# Free-molecular ceiling on heat transfer through a helium-filled wafer gap

## Problem

Helium process gas fills the gap between the back of a wafer and a cooled chuck. Both surfaces are treated as flat, parallel and wide compared with the gap. The heat considered is the part carried by the gas.

| Quantity | Symbol | Value |
|---|---|---|
| Gas pressure in the gap | $p$ | 1000 Pa |
| Gap width | $d$ | 1000 nm (1 µm) |
| Wafer surface temperature | $T_1$ | 310 K |
| Chuck surface temperature | $T_2$ | 290 K |
| Mass of a helium atom | $m$ | 4.0026 amu |
| Accommodation coefficient at the wafer, assumed | $a_1$ | 0.4 |
| Accommodation coefficient at the chuck, assumed | $a_2$ | 0.5 |
| Hard-sphere diameter of the atoms, assumed | $D$ | 0.22 nm |

The last three entries are parameters of the model, so the numerical results belong to the model.

1. Compare the mean free path with the gap width.
2. Derive the gap conductance $h$ without collisions between atoms, and evaluate it.
3. Find the heat flux from wafer to chuck.
4. A process step requires the gas to carry 1.5 W/cm² at the same surface temperatures. Decide whether a narrower gap at the same pressure can provide it, and find the lowest pressure that could.

**Conventions.** The heat flux $q$ is positive from wafer to chuck, $\Delta T=T_1-T_2$, and $h=q/\Delta T$. The reference temperature is $T=(T_1+T_2)/2$, here 300 K. Results are of first order in $\Delta T/T$. The Boltzmann constant is $k$.

The accommodation coefficient of surface $i$ is the actual change in the mean energy of the atoms at that surface, divided by the change that would bring them fully to the surface temperature $T_i$. The model takes $0<a_i\le 1$. Each surface emits a half-Maxwellian stream, whose temperature may differ from $T_i$ when $a_i<1$.

## Solution

### 1. Mean free path

For an equilibrium gas of hard spheres,

$$
\lambda=\frac{kT}{\sqrt2\,\pi D^2p}.
$$

The units are J/(m² Pa) = m. The data give $\lambda=$ 1.93 × 10⁴ nm, and hence $\lambda/d=$ 19.3. The mean free path is more than ten times the gap width. The next step therefore takes the limit $\lambda/d\to\infty$, in which an atom crosses from one surface to the other without a collision.

### 2. Conductance without collisions

**Rate of arrival.** Let $v_z$ be the velocity component normal to the surfaces. In a Maxwellian gas of number density $n$, the number of atoms that cross unit area per unit time in one direction is

$$
\Phi=n\int_0^\infty v_z\sqrt{\frac{m}{2\pi kT}}\;e^{-mv_z^2/(2kT)}\,dv_z
=n\sqrt{\frac{kT}{2\pi m}}.
$$

With the ideal-gas law $p=nkT$ this becomes

$$
\Phi=\frac{p}{\sqrt{2\pi mkT}}.
$$

At the stated pressure, $\Phi=$ 7.60 × 10²¹ cm⁻² s⁻¹.

**Energy carried per atom.** Fast atoms cross more often than slow ones, so the average must be weighted with $v_z$. The normal motion then carries

$$
\frac{\int_0^\infty \tfrac12 mv_z^3\,e^{-mv_z^2/(2kT)}dv_z}
{\int_0^\infty v_z\,e^{-mv_z^2/(2kT)}dv_z}=kT .
$$

Each of the two tangential components adds $kT/2$. The translational energy per crossing atom is therefore $2kT$, which exceeds the mean $3kT/2$ in the volume by $kT/2$.

The same step covers an ideal gas whose molecules have internal energy, if the heat capacity is constant and one accommodation coefficient per surface applies to all forms of energy. Let $c_v$ be the heat capacity per molecule at constant volume. The energy per crossing molecule is then $(c_v+k/2)T$. With $\gamma=c_p/c_v$ and $c_p-c_v=k$, one has $c_v=k/(\gamma-1)$, and

$$
E(T)=\left(\frac{1}{\gamma-1}+\frac12\right)kT
=\frac{\gamma+1}{2(\gamma-1)}\,kT .
$$

For monatomic helium, $c_v=3k/2$ and $\gamma=5/3$, which returns $E=2kT$.

**Temperatures of the two streams.** Let $T_a$ be the temperature of the stream that leaves the wafer, and $T_b$ that of the stream that leaves the chuck. Without collisions each stream reaches the opposite surface unchanged. The definition of the accommodation coefficients gives

$$
T_a-T_b=a_1(T_1-T_b),\qquad
T_a-T_b=a_2(T_a-T_2).
$$

Write $\delta=T_a-T_b$. Then $T_1-T_b=\delta/a_1$ and $T_a-T_2=\delta/a_2$. Adding these two relations yields

$$
\Delta T+\delta=\delta\left(\frac1{a_1}+\frac1{a_2}\right),
$$

and therefore

$$
\delta=A\,\Delta T,\qquad
A=\frac{1}{1/a_1+1/a_2-1}
=\frac{a_1a_2}{a_1+a_2-a_1a_2}.
$$

The combined factor is $A=$ 0.286. The stream temperatures are $T_a=$ 301.4 K and $T_b=$ 295.7 K. Their difference is $\delta=$ 5.71 K, compared with $\Delta T=$ 20 K between the surfaces.

**Net heat flux.** In the steady state no gas accumulates at a surface, so both streams have the same number flux. The energy difference per molecule is already of first order in $\Delta T$. To that order, $\Phi$ can be evaluated at $p$ and $T$:

$$
q=\Phi\,[E(T_a)-E(T_b)]
=\frac{p}{\sqrt{2\pi mkT}}\;
\frac{\gamma+1}{2(\gamma-1)}\;kA\,\Delta T .
$$

Since $k/(2\sqrt{2\pi mkT})=\sqrt{k/(8\pi mT)}$, division by $\Delta T$ gives

$$
\boxed{\,h_{\rm fm}=
\frac{a_1a_2}{a_1+a_2-a_1a_2}\;
\frac{\gamma+1}{\gamma-1}\;
p\sqrt{\frac{k}{8\pi mT}}\,}
$$

In molar form, $k/m=R/M$, where $R$ is the gas constant and $M$ the molar mass.

**Evaluation.** The factors are as follows.

| Factor | Value | Unit |
|---|---|---|
| $A$ | 0.286 | none |
| $(\gamma+1)/(\gamma-1)$ | 4 | none |
| $p$ | 1000 | Pa |
| $\sqrt{k/(8\pi mT)}$ | 0.525 | m/(s K) |

One pascal times one metre per second is one watt per square metre, so the product has the unit W/(m² K):

$h_{\rm fm}=$ 600 W/(m² K).

**Why the gap width is absent.** The gap holds $nd$ atoms per unit area. The rate at which one atom strikes a given surface, averaged over the atoms in the gap, is $\Phi/(nd)$. Halving $d$ at fixed $p$ and $T$ halves the number of atoms and doubles this rate. The product $\Phi$ stays the same, and so does the heat flux. Raising $p$ at fixed $T$ raises $n$ and $\Phi$ in proportion, which makes $h_{\rm fm}$ proportional to pressure.

### 3. Heat flux

The surface temperature difference is 20 K, so

$q=h_{\rm fm}\,\Delta T=$ 1.20 W/cm².

The same value follows from the streams. On average, an atom that makes the round trip delivers $2k\delta=$ 1.58 × 10⁻²² J. Multiplication by $\Phi=$ 7.60 × 10²¹ cm⁻² s⁻¹ gives 1.20 W/cm².

**Effect of the finite temperature difference.** Let $p$ denote the normal pressure on the surfaces. A half-Maxwellian stream of temperature $T_i$ and number flux $\Phi'$ contributes $\tfrac12\Phi'\sqrt{2\pi mkT_i}$ to it. Adding the two streams and solving for the flux gives

$$
\Phi'=\frac{2p}{\sqrt{2\pi mk}\,\left(\sqrt{T_a}+\sqrt{T_b}\right)} .
$$

For the stream temperatures found above, $\Phi'$ exceeds $\Phi$ by 0.24 percent. The collisionless heat flux rises by the same fraction, because the energy difference per atom is still $2k\delta$.

### 4. Can a narrower gap carry more?

The collisionless result is independent of $d$. To answer the question for every gap width, one must also know what collisions do. The following argument shows that, to first order in $\Delta T$, they cannot raise the heat flux of a monatomic gas above $h_{\rm fm}\Delta T$.

**Collisions and the distribution.** Let $z$ run from the wafer at $z=0$ to the chuck at $z=d$. Write the velocity distribution as $f=f_0(1+\varphi)$, where $f_0$ is the Maxwellian at $p$ and $T$, and $\varphi$ is of first order in $\Delta T/T$. The steady linearised Boltzmann equation is

$$
v_z\frac{\partial\varphi}{\partial z}=L\varphi,
\qquad \int f_0\,\varphi\,L\varphi\,d^3v\le0 .
$$

The inequality is the linearised H theorem for elastic binary collisions. Define

$$
J(z)=\frac{1}{2\Phi}\int v_zf_0\varphi^2\,d^3v .
$$

Multiplying the equation by $f_0\varphi/\Phi$ and integrating over velocity gives $dJ/dz\le0$. Hence $J(d)\le J(0)$.

**Streams at a surface.** Let $\varepsilon=mv^2/(2kT)$. Let angle brackets denote an average over one direction of travel, with weight $|v_z|f_0/\Phi$. Under this weight $\varepsilon$ has the probability density $\varepsilon e^{-\varepsilon}$, so

$$
\langle1\rangle=1,\qquad \langle\varepsilon\rangle=2,\qquad
\langle(\varepsilon-2)^2\rangle=2 .
$$

A stream emitted at temperature $T(1+\theta)$ has $\varphi=b+\theta(\varepsilon-2)$, where $b$ is the relative change of its number flux. It satisfies $\langle\varphi^2\rangle=b^2+2\theta^2$.

The arriving stream can have any shape. Define its $\theta'$ through $\langle(\varepsilon-2)\varphi\rangle=2\theta'$, so that its mean energy per atom is $2kT(1+\theta')$. Zero net number flux gives it the same $b$ as the emitted stream. The functions $1$ and $(\varepsilon-2)/\sqrt2$ are orthonormal under the average, and Bessel's inequality yields $\langle\varphi^2\rangle\ge b^2+2\theta'^2$.

Use subscript 1 at the wafer and 2 at the chuck. The emitted stream counts positively in $J(0)$ and negatively in $J(d)$. The terms in $b$ cancel at each surface, and

$$
\theta_2'^2-\theta_2^2\le J(d)\le J(0)\le\theta_1^2-\theta_1'^2 .
$$

**Energy balance.** The heat flux is the same at both surfaces. Let $s=q/(2kT\Phi)$. Then $s=\theta_1-\theta_1'=\theta_2'-\theta_2$, and the inequality becomes

$$
s(2\theta_2+s)\le s(2\theta_1-s).
$$

If $s\le0$, the heat flux is already below the positive collisionless value. If $s>0$, division by $2s$ after collecting terms gives $s\le\theta_1-\theta_2$.

Now let $T_a=T(1+\theta_1)$ and $T_b=T(1+\theta_2)$ be the emitted temperatures in the presence of collisions, and let $\delta=Ts$. The bound reads $\delta\le T_a-T_b$. The accommodation conditions, with the actual arriving energies, are

$$
\delta=a_1(T_1-T_a+\delta),\qquad
\delta=a_2(T_b+\delta-T_2).
$$

Solving them for $T_a$ and $T_b$ and inserting the results in the bound gives

$$
\delta\le\Delta T-\delta\left(\frac1{a_1}+\frac1{a_2}-2\right),
\qquad\text{so}\qquad \delta\le A\,\Delta T .
$$

Since $q=2k\Phi\delta$, it follows that $h\le h_{\rm fm}$ for every gap width at the given $p$, $T$, $a_1$ and $a_2$.

**Decision.** The required 1.5 W/cm² exceeds the ceiling of 1.20 W/cm². In this model, a narrower gap at 1000 Pa cannot provide it.

The ceiling is proportional to pressure. With the surfaces and temperatures unchanged, the lowest pressure that could carry the required flux is

$$
p_{\min}=p\,\frac{q_{\rm req}}{h_{\rm fm}\Delta T},
$$

where $q_{\rm req}$ is the required flux and $h_{\rm fm}$ is taken at the original pressure $p$. This gives $p_{\min}=$ 1250 Pa. At that pressure $\lambda/d=$ 15.4, which is still more than ten. Collisions at finite $\lambda/d$ cannot lower the required pressure below $p_{\min}$, because the bound holds with collisions included.

A change of surfaces acts through $A$. Its largest value is 1, reached at $a_1=a_2=1$. At the original pressure this raises the ceiling to 2100 W/(m² K), or 4.20 W/cm² at the stated temperature difference. The required flux lies below that value.

The line for full accommodation reaches the required flux at 357 Pa, whereas the line for the assumed surfaces, $a_1=$ 0.4 and $a_2=$ 0.5, reaches it only at $p_{\min}=$ 1250 Pa. Plotted is the ceiling $h_{\rm fm}\Delta T$ for helium against gas pressure, with the surfaces held at 310 K and 290 K. At the stated pressure the required flux lies between the two lines.

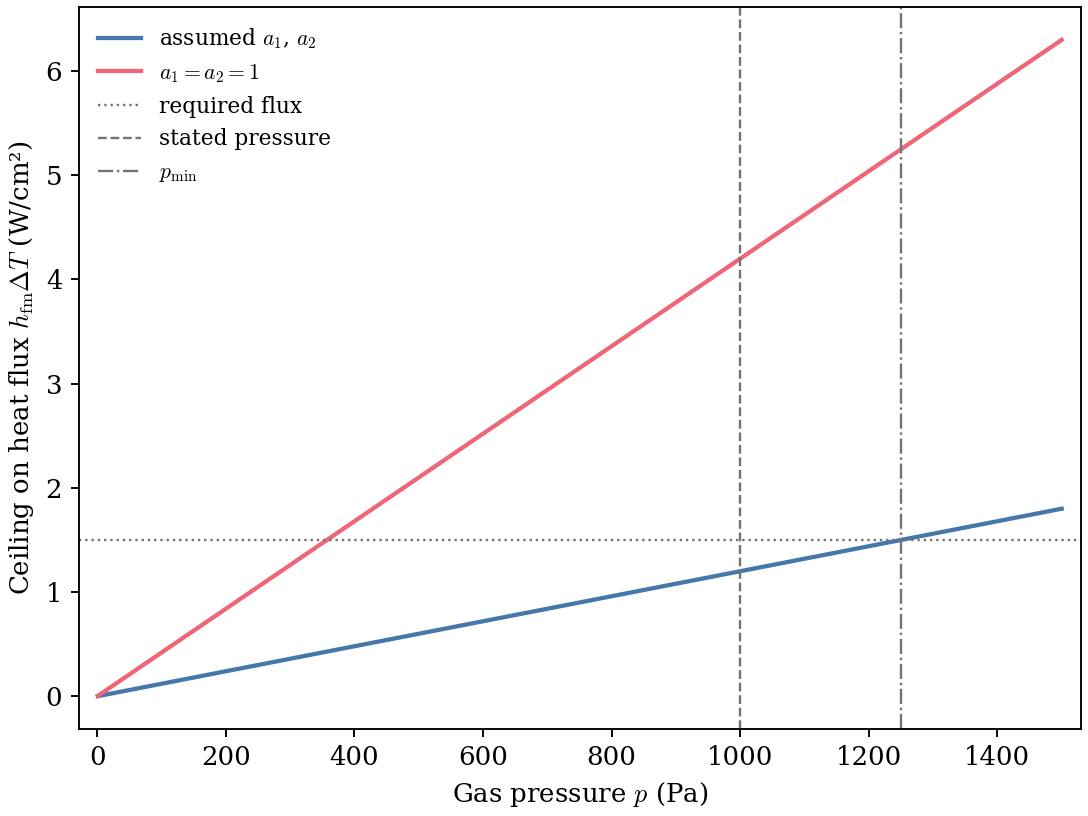

## Answers

| Question | Result |
|---|---|
| Ratio of mean free path to gap width | 19.3 |
| Collisionless conductance, which is also the ceiling | 600 W/(m² K) |
| Collisionless heat flux at the stated temperatures | 1.20 W/cm² |
| Required flux from a narrower gap at the same pressure | not possible in the model |
| Lowest pressure for the required flux | 1250 Pa |